# The Keating identity in silicon: comments on the derivation

**The claim.** Let a diamond lattice store strain energy in nearest-neighbour bond stretching and bond bending of Keating form, and let its two sublattices shift relative to each other until the energy is least. Then its three elastic constants obey
$$2c_{44}(c_{11}+c_{12})=(c_{11}-c_{12})(c_{11}+3c_{12}).$$
Two force constants determine three elastic constants, so one relation must remain. The comments below construct it.

## Comment 1. What is assumed

The cubic lattice parameter is $a$, and $b=a/4$. An atom of the first sublattice has four neighbours at $\mathbf r_i=b\,\mathbf n_i$, with
$$\mathbf n_1=(1,1,1),\quad \mathbf n_2=(1,-1,-1),\quad \mathbf n_3=(-1,1,-1),\quad \mathbf n_4=(-1,-1,1).$$
Hence $\mathbf r_i\cdot\mathbf r_i=3b^2$, and $\mathbf r_i\cdot\mathbf r_j=-b^2$ for $i\neq j$.

In the deformed crystal the bond vectors are $\mathbf R_i$. The changes of their scalar products are
$$s_{ij}=\mathbf R_i\cdot\mathbf R_j-\mathbf r_i\cdot\mathbf r_j .$$
The premises are these.

1. Each bond contributes $\dfrac{\alpha}{8b^2}s_{ii}^2$ to the energy.
2. Each angle between two bonds at a common atom contributes $\dfrac{\beta}{8b^2}s_{ij}^2$, with $i<j$.
3. Both force constants are positive.
4. The strain is homogeneous and small, and the sublattices are free to shift.

The prefactors fix the meaning of $\alpha$ and $\beta$. Another choice of prefactors rescales these two parameters and leaves any relation among the elastic constants alone unchanged.

The undeformed crystal has all $s_{ij}=0$. Every term is then at its minimum, so the reference state is free of stress and the energy has no term linear in strain.

## Comment 2. How many terms belong to one cell

The primitive cell holds two atoms and has volume $a^3/4=16b^3$. Each atom has four bonds and each bond is shared by two atoms, which gives four bonds per cell. Each atom has six pairs of bonds, which gives twelve angles per cell.

The bonds seen from an atom of the second sublattice are $-\mathbf R_i$. The two minus signs cancel in a scalar product, so both atoms have the same six values $s_{ij}$. The energy per cell is therefore
$$U=\frac{1}{8b^2}\left[\alpha\sum_{i=1}^4 s_{ii}^2+2\beta\sum_{i<j}s_{ij}^2\right].$$
The factor 2 before $\beta$ counts the two atoms.

## Comment 3. Why one internal vector suffices

A homogeneous deformation maps a lattice vector $\mathbf x$ to $F\mathbf x$. It fixes the deformed Bravais lattice and leaves open where the second sublattice sits relative to the first. The bond vectors can be written
$$\mathbf R_i=F(\mathbf r_i+b\mathbf v),$$
where the dimensionless vector $\mathbf v$ is common to all four bonds.

Could the atoms lower the energy by moving differently in different cells? Take a static crystal of many cells with periodic boundary conditions, to second order in strain and displacements. Each energy term is the square of an expression linear in the displacements plus a constant set by the strain. The energy is thus a convex function of the displacements.

Translate any displacement pattern by each lattice vector in turn. All translates have the same energy. By convexity their average has an energy no higher than that. In the average, each sublattice moves as a whole. Hence a minimum is reached with uniform sublattice displacements. Their common part is a translation without energy, and their difference is $\mathbf v$.

## Comment 4. Why rotations drop out

Define the strain by $\eta=\tfrac12(F^{\mathsf T}F-1)$. Then
$$\mathbf R_i\cdot\mathbf R_j=b^2(\mathbf n_i+\mathbf v)^{\mathsf T}(1+2\eta)(\mathbf n_j+\mathbf v).$$
A rotation applied after the deformation replaces $F$ by $QF$ with $Q^{\mathsf T}Q=1$, and $\eta$ does not change. The energy thus depends on $\eta$ and $\mathbf v$ alone.

Expansion of the product gives
$$s_{ij}=b^2\left[2\,\mathbf n_i^{\mathsf T}\eta\,\mathbf n_j+(\mathbf n_i+\mathbf n_j)\cdot\mathbf v\right]+\text{terms of second order in }(\eta,\mathbf v).$$
The energy contains $s_{ij}^2$. The second-order terms therefore first enter the energy at third order, and the linear part of $s_{ij}$ determines the elastic constants.

This step requires $\mathbf v$ to be of the order of $\eta$. Comment 7 shows that the quadratic energy has a positive second derivative in each direction of $\mathbf v$. The implicit function theorem then gives a smooth equilibrium shift $\mathbf v(\eta)$ that vanishes at $\eta=0$, as required.

Because the reference state is free of stress, replacing $\eta$ by the infinitesimal strain also changes the energy first at third order. Both strain measures give the same elastic constants.

## Comment 5. The four bond lengths

Write $\theta=\eta_{11}+\eta_{22}+\eta_{33}$ for the trace, and collect the engineering shears in a vector
$$\boldsymbol\gamma=(\gamma_4,\gamma_5,\gamma_6)=(2\eta_{23},\,2\eta_{13},\,2\eta_{12}).$$
Every component of $\mathbf n_i$ is $\pm1$, so the diagonal strains enter $\mathbf n_i^{\mathsf T}\eta\,\mathbf n_i$ with weight one. The shear $\gamma_4$ enters with the product of the second and third components of $\mathbf n_i$. For all four vectors the product of the three components is $+1$. The product of any two components therefore equals the third, and
$$\mathbf n_i^{\mathsf T}\eta\,\mathbf n_i=\theta+\mathbf n_i\cdot\boldsymbol\gamma .$$
With the internal shift included,
$$s_{ii}=2b^2\left[\theta+\mathbf n_i\cdot(\boldsymbol\gamma+\mathbf v)\right].$$
Shear and internal shift act on the bond lengths through their sum.

To add the squares, use $\sum_i\mathbf n_i=0$ and $\sum_i\mathbf n_i\mathbf n_i^{\mathsf T}=4\cdot 1$. The first relation removes the cross term between $\theta$ and $\boldsymbol\gamma+\mathbf v$. The second turns the sum of squared projections into a squared length:
$$\sum_i s_{ii}^2=16b^4\left[\theta^2+|\boldsymbol\gamma+\mathbf v|^2\right].$$

## Comment 6. The six angles

Take the pair $(1,2)$. The sum $\mathbf n_1+\mathbf n_2=(2,0,0)$ points along the first cubic axis, and
$$\mathbf n_1^{\mathsf T}\eta\,\mathbf n_2=\eta_{11}-\eta_{22}-\eta_{33}-\gamma_4 .$$
For the pair $(3,4)$ the sum is $(-2,0,0)$, and the shear enters with the opposite sign. With $d_k=2\eta_{kk}-\theta$, all six pairs follow the same pattern:

| Axis $k$ | First pair | Second pair | $s_{ij}/(2b^2)$, first pair | $s_{ij}/(2b^2)$, second pair |
|---|---|---|---|---|
| 1 | (1,2) | (3,4) | $d_1-(\gamma_4-v_1)$ | $d_1+(\gamma_4-v_1)$ |
| 2 | (1,3) | (2,4) | $d_2-(\gamma_5-v_2)$ | $d_2+(\gamma_5-v_2)$ |
| 3 | (1,4) | (2,3) | $d_3-(\gamma_6-v_3)$ | $d_3+(\gamma_6-v_3)$ |

Shear and internal shift act on the scalar products of different bonds through their difference. This contrast with the bond lengths is the origin of the competition in $c_{44}$.

Within each row the cross terms cancel when the two squares are added. Hence
$$\sum_{i<j}s_{ij}^2=8b^4\left[d_1^2+d_2^2+d_3^2+|\boldsymbol\gamma-\mathbf v|^2\right].$$

Insert both sums into $U$ and divide by the cell volume $16b^3$. The energy density is
$$u=\frac{1}{8b}\left\{\alpha\left[\theta^2+|\boldsymbol\gamma+\mathbf v|^2\right]+\beta\left[\sum_k d_k^2+|\boldsymbol\gamma-\mathbf v|^2\right]\right\}.$$

## Comment 7. The relaxation, written out

No product of $\mathbf v$ with a diagonal strain occurs in $u$. Strain along the cubic axes therefore causes no internal shift, and $c_{11}$ and $c_{12}$ need no relaxation.

For shear, differentiate with respect to $v_k$, with $\gamma_k$ here denoting the $k$-th component of $\boldsymbol\gamma$:
$$\frac{\partial u}{\partial v_k}=\frac{1}{4b}\left[\alpha(\gamma_k+v_k)-\beta(\gamma_k-v_k)\right]=0 .$$
The solution is
$$\mathbf v=-\zeta\boldsymbol\gamma,\qquad \zeta=\frac{\alpha-\beta}{\alpha+\beta}.$$
The second derivative is $(\alpha+\beta)/(4b)>0$, so this stationary point is the minimum.

At the minimum,
$$\boldsymbol\gamma+\mathbf v=\frac{2\beta}{\alpha+\beta}\boldsymbol\gamma,\qquad \boldsymbol\gamma-\mathbf v=\frac{2\alpha}{\alpha+\beta}\boldsymbol\gamma .$$
The shear part of the energy density becomes
$$u_{\rm shear}=\frac{1}{8b}\,\frac{4\alpha\beta^2+4\alpha^2\beta}{(\alpha+\beta)^2}\,|\boldsymbol\gamma|^2=\frac{\alpha\beta}{2b(\alpha+\beta)}\,|\boldsymbol\gamma|^2 .$$
The bond terms and the angle terms store energy in the ratio $\beta:\alpha$. The two stiffnesses act like springs in series, where the softer spring stores the larger share.

## Comment 8. Reading off the constants

The elastic energy density of a cubic crystal is
$$u=\tfrac12c_{11}(\eta_{11}^2+\eta_{22}^2+\eta_{33}^2)+c_{12}(\eta_{11}\eta_{22}+\eta_{22}\eta_{33}+\eta_{33}\eta_{11})+\tfrac12c_{44}|\boldsymbol\gamma|^2 .$$
Two test strains settle the first two constants.

- For $\eta_{11}=e$ alone, $\theta=e$ and $(d_1,d_2,d_3)=(e,-e,-e)$. Then $u=(\alpha+3\beta)e^2/(8b)$, which must equal $\tfrac12c_{11}e^2$.
- For $\eta_{11}=\eta_{22}=e$, $\theta=2e$ and $(d_1,d_2,d_3)=(0,0,-2e)$. Then $u=(\alpha+\beta)e^2/(2b)$, which must equal $(c_{11}+c_{12})e^2$.

Together with the relaxed shear energy this gives
$$c_{11}=\frac{\alpha+3\beta}{4b},\qquad c_{12}=\frac{\alpha-\beta}{4b},\qquad c_{44}=\frac{\alpha\beta}{b(\alpha+\beta)} .$$

## Comment 9. Eliminating the force constants

Two combinations each contain a single force constant:
$$c_{11}+3c_{12}=\frac{\alpha}{b},\qquad c_{11}-c_{12}=\frac{\beta}{b}.$$
The expression for $c_{44}$ can be inverted to $1/c_{44}=b/\alpha+b/\beta$. Substitution gives
$$\frac{1}{c_{44}}=\frac{1}{c_{11}+3c_{12}}+\frac{1}{c_{11}-c_{12}} .$$
The numerators on the right, brought to a common denominator, add up to $2(c_{11}+c_{12})$. Multiplication by all denominators yields
$$2c_{44}(c_{11}+c_{12})=(c_{11}-c_{12})(c_{11}+3c_{12}),$$
which is the identity.

The converse also holds. Suppose three constants satisfy the identity, with $c_{11}-c_{12}>0$ and $c_{11}+3c_{12}>0$. Set $\alpha=b(c_{11}+3c_{12})$ and $\beta=b(c_{11}-c_{12})$. Both are positive, they reproduce $c_{11}$ and $c_{12}$, and the identity makes $c_{44}$ agree as well. Under these two inequalities the identity is necessary and sufficient for a Keating description of the three constants.

## Comment 10. What goes wrong if the sublattices are clamped

Set $\mathbf v=0$ in the energy density. The shear energy is then $(\alpha+\beta)|\boldsymbol\gamma|^2/(8b)$, and the clamped constant is
$$c_{44}^{(0)}=\frac{\alpha+\beta}{4b}=\frac{c_{11}+c_{12}}{2}.$$
This is a different relation among the constants. The relaxed value follows from it as
$$c_{44}=c_{44}^{(0)}(1-\zeta^2),\qquad \zeta=\frac{2c_{12}}{c_{11}+c_{12}},$$
because $1-\zeta^2=4\alpha\beta/(\alpha+\beta)^2$. Relaxation lowers $c_{44}$ whenever $\alpha\neq\beta$. The amount is fixed by $c_{11}$ and $c_{12}$, so no third parameter enters.

## Comment 11. What the identity says about anisotropy

The ratio $A=2c_{44}/(c_{11}-c_{12})$ equals 1 for an elastically isotropic cubic crystal. The identity turns it into
$$A=\frac{c_{11}+3c_{12}}{c_{11}+c_{12}}=1+\zeta .$$
In this model the anisotropy and the internal shift are thus the same quantity, apart from the added 1. Isotropy requires $c_{12}=0$, which means $\alpha=\beta$. For $\alpha>\beta$ the constant $c_{12}$ is positive and $A$ exceeds 1.

## Comment 12. What changes at a finite temperature

At fixed temperature $T$, the isothermal elastic constants are second strain derivatives of the Helmholtz free energy density. The premise is now placed on the free energy per cell, as a function of $\eta$ and the mean internal shift $\mathbf v$. It is assumed to have the form of $U$ in Comment 2, with $\alpha(T)$, $\beta(T)$ and the stress-free lattice parameter $a(T)$. Minimisation over $\mathbf v$ gives the equilibrium free energy. All the algebra from Comment 4 onward then applies at each temperature separately.

The identity is homogeneous: both sides are of second degree in the elastic constants. If all three constants change by a common factor $f$, both sides change by $f^2$. Common softening therefore neither creates nor removes a deviation from the identity.

Unequal softening must meet a condition. Differentiation of the reciprocal form in Comment 9 gives, for small changes,
$$\frac{\delta c_{44}}{c_{44}}=m_{11}\frac{\delta c_{11}}{c_{11}}+m_{12}\frac{\delta c_{12}}{c_{12}},$$
with
$$m_{11}=c_{11}c_{44}\left[\frac{1}{(c_{11}+3c_{12})^2}+\frac{1}{(c_{11}-c_{12})^2}\right],$$
$$m_{12}=c_{12}c_{44}\left[\frac{3}{(c_{11}+3c_{12})^2}-\frac{1}{(c_{11}-c_{12})^2}\right].$$
Here $c_{44}$ is the value given by the identity. The sum of the two weights is
$$m_{11}+m_{12}=c_{44}\left[\frac{1}{c_{11}+3c_{12}}+\frac{1}{c_{11}-c_{12}}\right]=1,$$
in agreement with the homogeneity.

## Comment 13. Model silicon at 1000 K

The compiled values for silicon are $c_{11}=165.64$ GPa, $c_{12}=63.94$ GPa and $c_{44}=79.51$ GPa (Oses 2018, temperature not stated). The model assigns them to an assumed reference temperature of 300 K and treats them as isothermal constants. It lets all three fall linearly at an assumed common rate of 80 ppm/K of their reference values. The factor at 1000 K is
$$f=1-k(T-T_0)=0.944.$$
The results below belong to this model.

The first two constants become $c_{11}=156$ GPa and $c_{12}=60.4$ GPa. The identity then predicts
$$c_{44}=\frac{(c_{11}-c_{12})(c_{11}+3c_{12})}{2(c_{11}+c_{12})}=74.7\ \text{GPa}.$$
The compiled $c_{44}$, multiplied by the same factor, is 75.1 GPa. The prediction lies below it by 0.42 %. Since $f$ cancels from this percentage, it tests the three compiled values against the identity and contains no information on the assumed softening.

The same two constants give the other quantities of the model:

| Quantity | Value |
|---|---|
| $\beta/\alpha=(c_{11}-c_{12})/(c_{11}+3c_{12})$ | 0.285 |
| Internal shift parameter $\zeta$ | 0.557 |
| Anisotropy ratio $A=1+\zeta$ | 1.56 |
| Clamped constant $c_{44}^{(0)}$ | 108 GPa |
| Weight $m_{11}$ | 1.37 |
| Weight $m_{12}$ | −0.371 |

Bending is softer than stretching in this model, and the sublattice shift lowers $c_{44}$ from 108 GPa to 74.7 GPa. The negative weight $m_{12}$ means that a small decrease of $c_{12}$ at fixed $c_{11}$ raises the predicted $c_{44}$.

How do the relaxed and clamped shear constants depend on $c_{12}$ when $c_{11}$ is held at its model value of 156 GPa? The plot shows both: they coincide at $c_{12}=0$, and the gap between them widens as $c_{12}$ grows. The clamped constant rises throughout, whereas the relaxed one passes through a maximum, and model silicon, at $c_{12}=60.4$ GPa, lies on the falling side.

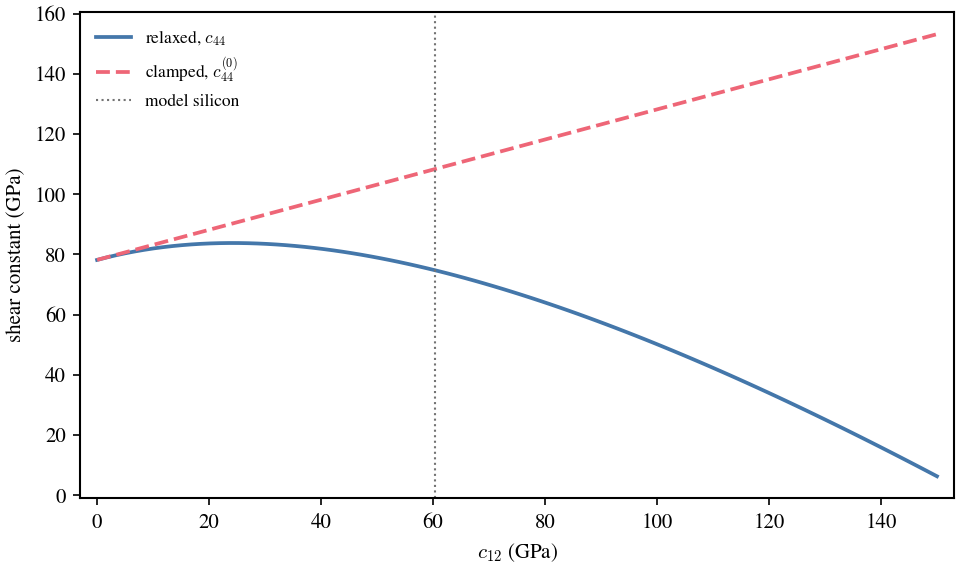

